# A sound crest on its way through twelve weak mirrors

Follow one crest in a steady train of longitudinal sound waves at 695 GHz. It comes from a thick silica-like layer, crosses twelve pairs of thin layers and leaves into a silica-like substrate. The grey layers are a model material: sound travels in them about as fast as in titanium nitride, but their density is set far lower, at 1.41 g/cm³. The calculation matches motion and stress at every boundary and includes no absorption.

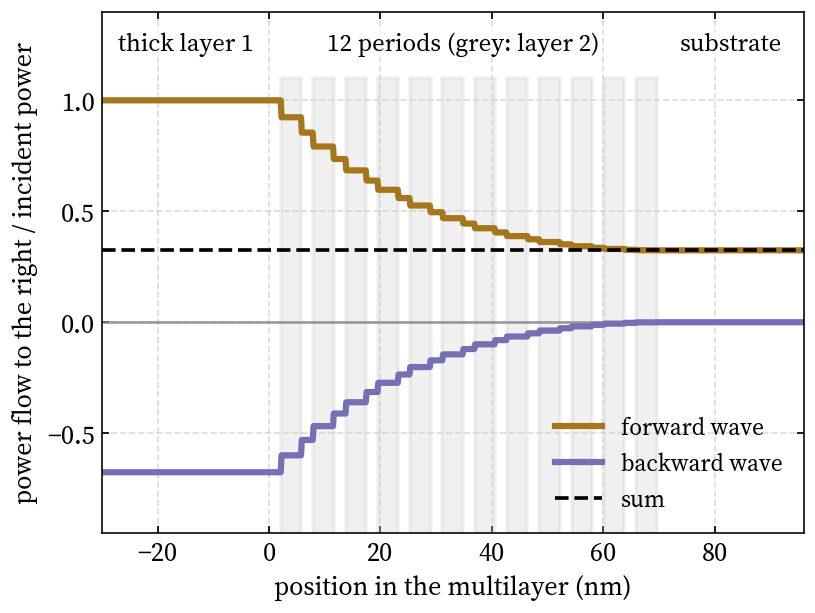

**1. Inside a layer, nothing happens.** A uniform material gives the crest nothing to reflect from, so both solid curves run flat between boundaries. Every change of level sits at the edge of a grey stripe.

**2. At a boundary, a little turns back.** Reflection depends on the impedance $Z$, density times sound speed. Here the two values are so close that the reflected amplitude is only $r = 0.049$ of the incoming one. In power that is $r^2 = 0.0024$. If the 24 boundaries acted independently, they would return about $24 \times 0.0024 \approx 0.06$ of the power. Compare this with the depth of the violet curve at the far left: the stack returns more than ten times as much.

**3. The echoes arrive in step.** Each layer is about a quarter of a wavelength thick. An echo from the next boundary travels an extra half wavelength, there and back, which reverses its sign. But the reflection itself also changes sign from one boundary to the next, because $Z$ alternately rises and falls. The two reversals cancel, so the echoes add as amplitudes, not as powers.

**4. The returning wave weakens the crest.** Now stand at the first boundary. Just beyond it, in the first grey stripe, the violet curve lies near $-0.60$, so the returning wave has amplitude $\sqrt{0.60} \approx 0.77$. A fraction $r$ of it is reflected forward again, opposite in sign to our crest. With the incident amplitude set to 1, the forward amplitude becomes

$$\sqrt{1-r^2} - r \times 0.77 \approx 0.999 - 0.038 = 0.961,$$

and the power $0.961^2 \approx 0.92$. Check the brown level in that same stripe. Almost the whole drop comes from interference; without the returning wave, the level would be 0.998.

**5. Deeper in, the steps shrink.** Fewer boundaries lie ahead, so fewer echoes come back to oppose the crest. At the last boundary no wave returns from the substrate, and the brown step is too small to see.

**6. The two staircases match.** With no absorption, the net power flow must be the same at every depth. Whenever the brown curve steps down, the violet one must therefore rise by the same amount, which keeps the dashed line level. Where the violet curve reaches zero, the brown one has to meet that line, and its height there is the share of the power that gets through.

Timing: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
